# When does a film grow faster at the bottom of a via although both precursors deplete?

## Question

I am modelling the deposition of TiN from tetrakis(dimethylamido)titanium, Ti(N(CH₃)₂)₄, and NH₃ in a cylindrical via. The via is 50 nm wide and 500 nm deep, and it is closed at the bottom. The two precursors compete for the same surface sites, and the growth rate is proportional to the product of their coverages.

Both partial pressures fall towards the bottom, so I expected the growth rate to fall too. My model gives a rate that rises with depth for some inlet mixtures. Which condition on the coverages, pressures, diffusivities and stoichiometry decides this?

## Answer

Call the amide A and ammonia B. The growth rate increases with depth at a given point exactly when

$$
(1-2\theta_A)\,\frac{\nu_A}{D_A p_A}+(1-2\theta_B)\,\frac{\nu_B}{D_B p_B}<0 ,
$$

with all quantities taken at that point. Here $\theta_i$ is a coverage, $p_i$ a partial pressure, $D_i$ a Knudsen diffusivity, and $\nu_i$ the number of molecules of $i$ consumed per formula unit of film. If depletion is weak, the values at the mouth decide the sign of the leading-order change over the whole via.

### Premises

1. The state is steady and isothermal, and the film is thin enough for the diameter $d$ to stay fixed.
2. Molecules collide with the walls and not with each other. Each precursor diffuses along the via with a constant $D_i$, independently of the other.
3. Adsorption is in equilibrium with the local gas. Each adsorbed molecule takes one site, all sites are equal, and reaction products take none.
4. The film forms at the rate $R=k\,\theta_A\theta_B$, in formula units per wall area and time. The constants $k$, $K_A$ and $K_B$ are the same at every depth, and the closed bottom reacts like the side wall.
5. Both pressures are positive everywhere. The depth $z$ runs from $0$ at the mouth to $L$ at the bottom, and fluxes towards the bottom count as positive.

### Step 1: how the rate responds to the two pressures

Write $a=K_Ap_A$ and $b=K_Bp_B$. Adsorption equilibrium with site competition gives

$$
\theta_A=\frac{a}{1+a+b},\qquad \theta_B=\frac{b}{1+a+b}.
$$

The logarithm of the rate is therefore

$$
\ln R=\ln k+\ln a+\ln b-2\ln(1+a+b).
$$

The last logarithm has the differential

$$
d\ln(1+a+b)=\frac{da+db}{1+a+b}=\theta_A\,d\ln a+\theta_B\,d\ln b .
$$

Since $K_A$ and $K_B$ are constant, $d\ln a=d\ln p_A$ and $d\ln b=d\ln p_B$. Hence

$$
d\ln R=(1-2\theta_A)\,d\ln p_A+(1-2\theta_B)\,d\ln p_B. \tag{1}
$$

The coefficient $1-2\theta_A$ has two parts. A fractional rise of $p_A$ changes $\ln\theta_A$ with weight $1-\theta_A$. It also displaces B and changes $\ln\theta_B$ with weight $-\theta_A$. When A covers more than half of the sites, the displacement outweighs the gain, and a loss of A from the gas speeds up growth.

### Step 2: how the two pressures fall with depth

With the number density $p_i/k_BT$, the diffusive flux of precursor $i$ is

$$
J_i=-\frac{D_i}{k_BT}\frac{dp_i}{dz}.
$$

A slice of height $dz$ has the cross-section $\pi d^2/4$ and the wall area $\pi d\,dz$. Their ratio gives a wall area of $4/d$ per unit volume, so conservation of molecules reads

$$
\frac{dJ_i}{dz}=-\frac{4}{d}\,\nu_iR(z),\qquad J_i(L)=\nu_iR(L).
$$

The second equation says that what reaches the bottom reacts there. Integration from $z$ to $L$ gives

$$
J_i(z)=\nu_i\Phi(z),\qquad 
\Phi(z)=R(L)+\frac4d\int_z^L R(z')\,dz' .
$$

The function $\Phi$ is the film formation below $z$, per unit cross-section. It is the same for both precursors, because both feed the same film. It is positive, because $R$ is positive. The pressure gradients follow:

$$
\frac{dp_i}{dz}=-\frac{k_BT\,\nu_i}{D_i}\,\Phi(z). \tag{2}
$$

### Step 3: the criterion

Divide (2) by $p_i$ to get $d\ln p_i/dz$, and insert it into (1):

$$
\frac{d\ln R}{dz}=-k_BT\,\Phi(z)\left[(1-2\theta_A)\frac{\nu_A}{D_Ap_A}+(1-2\theta_B)\frac{\nu_B}{D_Bp_B}\right]. \tag{3}
$$

The factor $k_BT\,\Phi$ is positive. The rate thus rises with depth if and only if the square bracket is negative, which is the stated criterion. No expansion in the depletion has been made, so (3) holds at every depth with the local pressures and coverages.

Two consequences follow at once:

- If neither coverage exceeds $1/2$, both terms are non-negative and the rate cannot rise. One precursor must hold more than half of the sites.
- Since $\theta_A+\theta_B<1$, at most one coverage can exceed $1/2$. At most one term is negative, and it has to outweigh the other.

### Step 4: a form without coverages

Define the ratio of the fractional pressure gradients,

$$
q=\frac{d\ln p_B/dz}{d\ln p_A/dz}=\kappa\,\frac{p_A}{p_B},\qquad \kappa=\frac{\nu_BD_A}{\nu_AD_B}.
$$

Multiplying the bracket in (3) by the positive quantity $D_Ap_A/\nu_A$ turns the criterion into $(1-2\theta_A)+q(1-2\theta_B)<0$. The isotherm gives

$$
1-2\theta_A=\frac{1+b-a}{1+a+b},\qquad 1-2\theta_B=\frac{1+a-b}{1+a+b}.
$$

After multiplication by $1+a+b$ and collection of terms, the condition is

$$
(K_Ap_A-K_Bp_B)(1-q)>1+q. \tag{4}
$$

The right side is positive, so both factors on the left must have the same sign. The precursor that dominates the surface must also be the one whose pressure falls by the larger fraction. For $q=1$ the left side vanishes and the rate falls with depth at any coverage. For $q\to0$, where B does not deplete, (4) becomes $K_Ap_A>1+K_Bp_B$, which is the same as $\theta_A>1/2$.

### Step 5: how far down the rise continues

Let A be the precursor with the larger fractional depletion at the mouth, so that $q<1$ there. By (2), $dp_B/dz=\kappa\,dp_A/dz$. The combination

$$
C=p_B-\kappa p_A
$$

therefore has the same value at every depth, and $q<1$ at the mouth means $C>0$. Multiply (4) by $p_B$ and use $p_B(1-q)=C$ and $p_B(1+q)=C+2\kappa p_A$:

$$
(K_Ap_A-K_Bp_B)\,C>C+2\kappa p_A .
$$

Substituting $p_B=C+\kappa p_A$ and sorting by $p_A$ gives

$$
p_A\big[(K_A-\kappa K_B)C-2\kappa\big]>C(1+K_BC).
$$

The right side is positive, so the square bracket must be positive, and the condition is

$$
p_A>p_A^*=\frac{C(1+K_BC)}{(K_A-\kappa K_B)C-2\kappa}. \tag{5}
$$

Since $p_A$ falls steadily with depth, a rate that rises at the mouth keeps rising until $p_A$ has dropped to $p_A^*$, and falls below that point. If $p_A$ at the bottom is still above $p_A^*$, the rate rises over the full depth.

### Step 6: size of the effect for weak depletion

To leading order in the depletion, $R$ inside $\Phi$ may be replaced by its value $R_0$ at the mouth. Then $\Phi=R_0[1+4(L-z)/d]$, and integrating (2) over the depth gives the fractional pressure drops

$$
\varepsilon_i=\frac{p_i(0)-p_i(L)}{p_i(0)}=\frac{k_BT\,\nu_iR_0}{D_i\,p_i(0)}\left(L+\frac{2L^2}{d}\right). \tag{6}
$$

With (1), the fractional change of the rate from mouth to bottom is, to the same order,

$$
\frac{R(L)-R_0}{R_0}=-(1-2\theta_A)\,\varepsilon_A-(1-2\theta_B)\,\varepsilon_B , \tag{7}
$$

with the coverages at the mouth. Because $\varepsilon_B/\varepsilon_A=q$ at the mouth, the right side equals $-\varepsilon_A[(1-2\theta_A)+q(1-2\theta_B)]$. Its sign is opposite to that of the criterion's left-hand side evaluated at the mouth.

For a long cylinder with diffuse re-emission from the wall, the Knudsen diffusivity is

$$
D_i=\frac d3\,\bar v_i,\qquad \bar v_i=\sqrt{\frac{8k_BT}{\pi m_i}} .
$$

The diameter cancels from $\kappa$, which becomes $\kappa=(\nu_B/\nu_A)\sqrt{m_B/m_A}$. For given mouth pressures, temperature and surface constants, the sign of the slope at the mouth thus does not depend on the via's dimensions. The size of the effect does, through the aspect ratio $L/d$:

$$
\varepsilon_i=\frac{3k_BT\,\nu_iR_0}{\bar v_i\,p_i(0)}\left[\frac Ld+2\left(\frac Ld\right)^2\right].
$$

### Numerical illustration: TiN in the via

The model assumes the overall reaction

$$
\mathrm{Ti(N(CH_3)_2)_4+\tfrac43\,NH_3\;\to\;TiN+4\,HN(CH_3)_2+\tfrac16\,N_2},
$$

which balances in every element and gives $\nu_A=1$ and $\nu_B=4/3$. The adsorption constants and the mouth rate are assumed parameters, so the results below belong to this model and are not measured properties of the process.

| Quantity | Value | Status |
|---|---|---|
| Via diameter $d$ | 50 nm | given |
| Via depth $L$ | 500 nm | given |
| Temperature $T$ | 500 K | given |
| Amide pressure at the mouth | 1 Pa | given |
| NH₃ pressure at the mouth | 10 Pa | given |
| Amide mass $m_A$ | 224.2 amu | given |
| NH₃ mass $m_B$ | 17.03 amu | given |
| $K_A$ | 8 Pa⁻¹ | assumed |
| $K_B$ | 0.1 Pa⁻¹ | assumed |
| Mouth rate $R_0$ | 5 TiN units per nm² and second | assumed |

**Sign.** The coverages at the mouth are $\theta_A=$ 0.800 and $\theta_B=$ 0.100. The diffusivities are $D_A=$ 3.62 × 10⁻⁶ m²/s and $D_B=$ 1.31 × 10⁻⁵ m²/s, which gives $\kappa=$ 0.367 and $q=$ 0.0367. The criterion, multiplied by $D_Ap_A/\nu_A$, has the amide term −0.600 and the ammonia term 0.0294. Their sum is −0.571, which is negative, so the growth rate rises from the mouth inward.

**Size.** Equation (6) gives pressure drops of 10.0 % for the amide and 0.368 % for ammonia. By (7), the rate at the bottom exceeds the mouth rate by 5.71 %. Inserting the same bottom pressures into the unexpanded rate law gives 6.03 %, which differs by less than one percentage point.

**Reach.** Equation (5) gives a turning pressure $p_A^*=$ 0.249 Pa. Along the line $p_B=C+\kappa p_A$ the rate is largest at this pressure, where it equals 1.54 times $R_0$. The true amide drop is thus at most 1.54 times the leading-order drop, and the amide pressure at the bottom is at least 0.846 Pa. This bound lies above $p_A^*$, so the model's growth rate rises over the full depth.

**Choice of the ammonia pressure.** Keep the amide pressure, the temperature and the adsorption constants fixed, and vary $p_B$ at the mouth. With $q=\kappa p_A/p_B$, multiplying (4) by $p_B$ gives

$$
K_Bp_B^2-\big(K_Ap_A-1+K_B\kappa p_A\big)p_B+\kappa p_A(K_Ap_A+1)<0 .
$$

The quadratic is negative between its two roots, $p_B=$ 0.473 Pa and $p_B=$ 69.9 Pa. For ammonia pressures inside this interval the rate rises from the mouth inward. Outside it the rate falls: at low pressure because the fractional depletion of ammonia is too large, and at high pressure because ammonia takes too many sites from the amide.

The sum of the amide and ammonia terms lies below zero only between the two roots. The curves show the criterion at the mouth, multiplied by $D_Ap_A/\nu_A$, against the ammonia pressure there, with $p_A=$ 1 Pa, $T=$ 500 K, $K_A=$ 8 Pa⁻¹ and $K_B=$ 0.1 Pa⁻¹ held fixed. At low pressure the ammonia term lifts the sum above zero, while at high pressure the amide term itself turns positive.

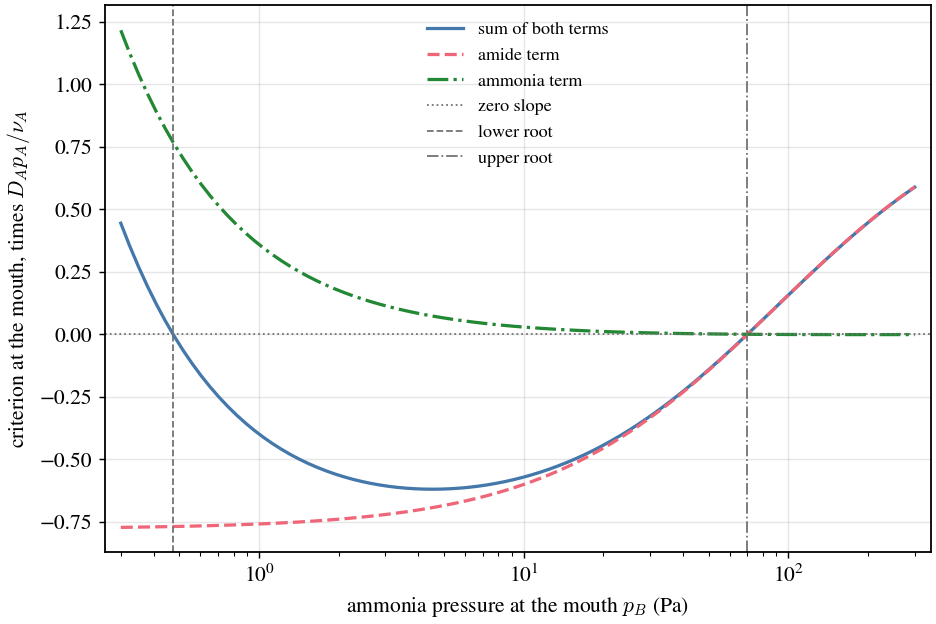

